## Problem

Silicon is oxidised at constant temperature in oxygen with trichloroethylene added. Oxidation injects silicon self-interstitials, which feed extrinsic stacking faults near the interface. Chlorine removes interstitials at a constant flux. Find the time $t_c$ at which the faults pass from growth to shrinkage, the oxide thickness at that time, and the time at which a fault regains its initial length. Evaluate the results for a model oxidation at 1100 °C.

## Premises and conventions

All fluxes are counted per unit interface area and are positive in the direction named.

1. The oxide thickness $x$ obeys the parabolic law $x^2=Bt$, with $x=0$ at $t=0$ and constant $B$. The value of $B$ is that for the chlorine-containing ambient.
2. The oxide contains $N$ silicon atoms per unit volume, all taken from the substrate. For each silicon atom built into the oxide, $\theta$ interstitials are injected. Both $N$ and $\theta$ are constant.
3. Chlorine removes interstitials at the constant flux $J_{\rm Cl}\ge 0$.
4. The interface also removes interstitials at the net flux $k(C-C^*)$. Here $C$ is the interstitial concentration in the silicon at the interface, $C^*$ is its equilibrium value, and $k>0$ is a constant with the dimension of velocity.
5. The interface stores no interstitials. The flux into the silicon bulk, including uptake by the faults, is left out of the balance.
6. The faults lie close enough to the interface to be exposed to the concentration $C$. Interstitials are dilute, and each atom in the fault has a constant excess free energy $\varepsilon>0$ relative to an atom in the perfect crystal. A separate, size-dependent energy of the bounding dislocation is left out.
7. Capture of interstitials at the fault edge is proportional to $C$. Emission does not depend on $C$. The rate coefficients are independent of fault length and time.

Premises 3 and 4 are used while the calculated $C$ is non-negative. This condition is checked below.

## Solution

### Step 1: injected flux

Differentiating $x=\sqrt{Bt}$ gives the growth rate

$$\frac{dx}{dt}=\frac{B}{2x}=\frac12\sqrt{\frac{B}{t}} .$$

In a time $dt$ the oxide gains the volume $dx$ per unit area, and hence $N\,dx$ silicon atoms. By premise 2 the injected flux is

$$G(t)=\theta N\frac{dx}{dt}=\frac{\theta N}{2}\sqrt{\frac{B}{t}} .$$

It falls continuously from arbitrarily large values at small $t$ towards zero at large $t$.

### Step 2: interstitial concentration

With no storage and no bulk flux, injection equals removal:

$$G(t)=J_{\rm Cl}+k(C-C^*) .$$

Solving for the concentration,

$$C(t)=C^*+\frac{1}{k}\left[\frac{\theta N}{2}\sqrt{\frac{B}{t}}-J_{\rm Cl}\right].$$

Its time derivative is

$$\frac{dC}{dt}=-\frac{\theta N\sqrt B}{4k\,t^{3/2}}<0 ,$$

so the concentration decreases throughout the oxidation. Chlorine lowers it by the constant amount $J_{\rm Cl}/k$.

### Step 3: threshold for shrinkage

Take the chemical potential of a silicon atom in the perfect crystal as zero. At $C=C^*$ the interstitials are in equilibrium with the crystal, so their chemical potential is then zero as well. For dilute interstitials it follows that

$$\mu_I=k_BT\ln\frac{C}{C^*},$$

where $k_B$ is the Boltzmann constant and $T$ the absolute temperature. Moving one interstitial into the fault changes the free energy by

$$\Delta g=\varepsilon-k_BT\ln\frac{C}{C^*}.$$

Capture and emission balance when $\Delta g=0$. This defines the critical supersaturation ratio

$$S_c=\frac{C}{C^*}\bigg|_{\Delta g=0}=\exp\!\left(\frac{\varepsilon}{k_BT}\right)>1 .$$

By premise 7 the rate of change of the fault length $\ell$ is a capture term proportional to $C$ minus a constant emission term. The two cancel at $C=S_cC^*$, which fixes the emission term. Therefore

$$\frac{d\ell}{dt}=A\,(C-S_cC^*),\qquad A>0 .$$

The fault grows for $C>S_cC^*$ and shrinks for $C<S_cC^*$. The threshold thus lies above the equilibrium concentration: a fault can shrink while the silicon is still supersaturated with interstitials.

### Step 4: onset time

Set $C=S_cC^*$ in the balance of Step 2. The removal flux at the threshold is

$$L=J_{\rm Cl}+kC^*(S_c-1) .$$

It is positive because $k$, $C^*$ and $S_c-1$ are positive and $J_{\rm Cl}$ is non-negative. The onset condition is

$$\frac{\theta N}{2}\sqrt{\frac{B}{t_c}}=L .$$

Both sides are positive, so squaring introduces no extra root. The result is

$$\boxed{\,t_c=\frac{B(\theta N)^2}{4\left[J_{\rm Cl}+kC^*(S_c-1)\right]^2}\,}$$

Subtracting the threshold balance from the balance at time $t$ gives

$$C-S_cC^*=\frac{G(t)-L}{k}.$$

Since $G$ decreases strictly and passes through $L$ at $t_c$, this difference is positive before $t_c$ and negative immediately after it. The crossing is therefore a change from growth to shrinkage, and there is one such crossing.

**Dimension check.** $B$ has the dimension length²/time, $\theta N$ has 1/length³, and $L$ has 1/(length² time). Hence $B(\theta N)^2/L^2$ has the dimension of time.

### Step 5: oxide thickness and effect of chlorine

The thickness at onset follows from the parabolic law:

$$x_c=\sqrt{Bt_c}=\frac{B\,\theta N}{2L}.$$

Let $t_{c,0}$ be the onset time for $J_{\rm Cl}=0$ with all other parameters unchanged. Dividing the two onset times gives

$$\frac{t_c}{t_{c,0}}=\left[1+\frac{J_{\rm Cl}}{kC^*(S_c-1)}\right]^{-2}.$$

At fixed values of the other parameters, a larger chlorine flux makes shrinkage begin earlier and at a smaller oxide thickness. The relevant comparison is between $J_{\rm Cl}$ and the surface loss at threshold, $kC^*(S_c-1)$. When the two are equal, the onset time is one quarter of its chlorine-free value.

### Step 6: return to the initial fault length

The onset condition gives $\theta N\sqrt B/2=L\sqrt{t_c}$, so that $G(t)=L\sqrt{t_c/t}$. The growth law becomes

$$\frac{d\ell}{dt}=\frac{AL}{k}\left(\sqrt{\frac{t_c}{t}}-1\right).$$

The singularity at $t=0$ is integrable. With $\ell(0)=\ell_0$, integration yields

$$\ell(t)-\ell_0=\frac{AL}{k}\left(2\sqrt{t_ct}-t\right).$$

At $t=t_c$ the length has its maximum, which exceeds $\ell_0$ by $ALt_c/k$. Setting the bracket to zero for $t>0$ gives $2\sqrt{t_c}=\sqrt t$, and hence

$$t_{\rm return}=4t_c .$$

Onset of shrinkage and recovery of the initial length are thus different events. Between $t_c$ and $4t_c$ the fault shrinks but is still longer than at the start.

**Condition on the concentration.** Since $C$ decreases with time, it is sufficient to examine the end of the interval. There $G(4t_c)=L/2$, and

$$C(4t_c)=C^*+\frac{L/2-J_{\rm Cl}}{k}
=\frac{C^*(S_c+1)}{2}-\frac{J_{\rm Cl}}{2k}.$$

This is non-negative if

$$J_{\rm Cl}\le kC^*(S_c+1).$$

The return time requires this inequality. The onset time does not, because $C(t_c)=S_cC^*$ is positive and $C$ is larger at all earlier times.

## Numerical illustration

Consider a model of trichloroethylene-assisted oxidation at 1100 °C, or $T=$ 1373.15 K. All parameters in the following table are assumed, so the calculated times and thickness belong to the model.

| Assumed parameter | Value |
|---|---|
| Parabolic constant $B$ | 8 nm²/s |
| Silicon density in the oxide $N$ | 2 × 10²² cm⁻³ |
| Injected interstitials per oxidised atom $\theta$ | 0.001 |
| Surface loss coefficient $k$ | 0.001 cm/s |
| Equilibrium concentration $C^*$ | 10¹⁴ cm⁻³ |
| Chlorine removal flux $J_{\rm Cl}$ | 3 × 10¹⁰ cm⁻² s⁻¹ |
| Excess free energy per fault atom $\varepsilon$ | 20 meV |

**Threshold.** The thermal energy is $k_BT=$ 118 meV. The critical ratio is therefore $S_c=\exp(\varepsilon/k_BT)=$ 1.184.

**Removal flux.** The surface loss at threshold is

$kC^*(S_c-1)=$ 1.84 × 10¹⁰ cm⁻² s⁻¹.

Adding the chlorine flux gives

$L=$ 4.84 × 10¹⁰ cm⁻² s⁻¹.

**Onset.** Insertion into the boxed formula gives

$t_c=$ 56.9 minutes.

The oxide thickness at this time is $x_c=$ 165 nm.

**Comparison without chlorine.** With $J_{\rm Cl}=0$ and the other parameters unchanged, the onset time is $t_{c,0}=$ 393 minutes. The assumed chlorine flux therefore brings the onset forward by a factor of 6.91.

The interstitial ratio $C/C^*$ is plotted against oxidation time at 1100 °C for $J_{\rm Cl}=$ 3 × 10¹⁰ cm⁻² s⁻¹ and for $J_{\rm Cl}=0$, with the other parameters as in the table. Chlorine shifts the whole curve down by a constant amount, so it crosses the threshold $S_c$ much earlier. Each fault grows while its curve lies above the threshold and shrinks once it lies below.

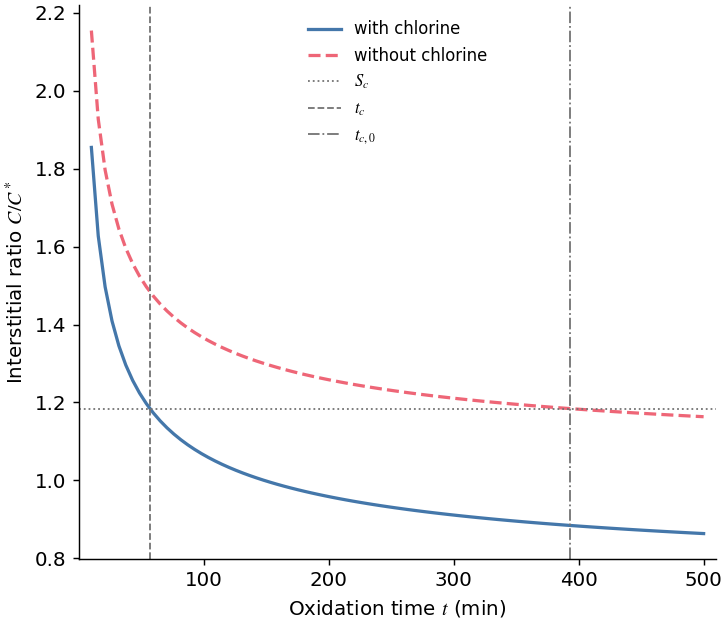

**Return.** The admissible chlorine flux for the return formula is $kC^*(S_c+1)=$ 2.18 × 10¹¹ cm⁻² s⁻¹. The assumed flux lies below it, so the initial fault length is regained at $4t_c=$ 228 minutes.

The balance of Step 2 gives the following sequence:

| Time | Minutes | $C/C^*$ | Fault length |
|---|---|---|---|
| $t_c/4$ | 14.2 | 1.67 | increasing |
| $t_c$ | 56.9 | 1.18 | maximum |
| $4t_c$ | 228 | 0.942 | decreasing through $\ell_0$ |

The middle row reproduces $C/C^*=S_c$. For this model oxidation, shrinkage begins after 56.9 minutes.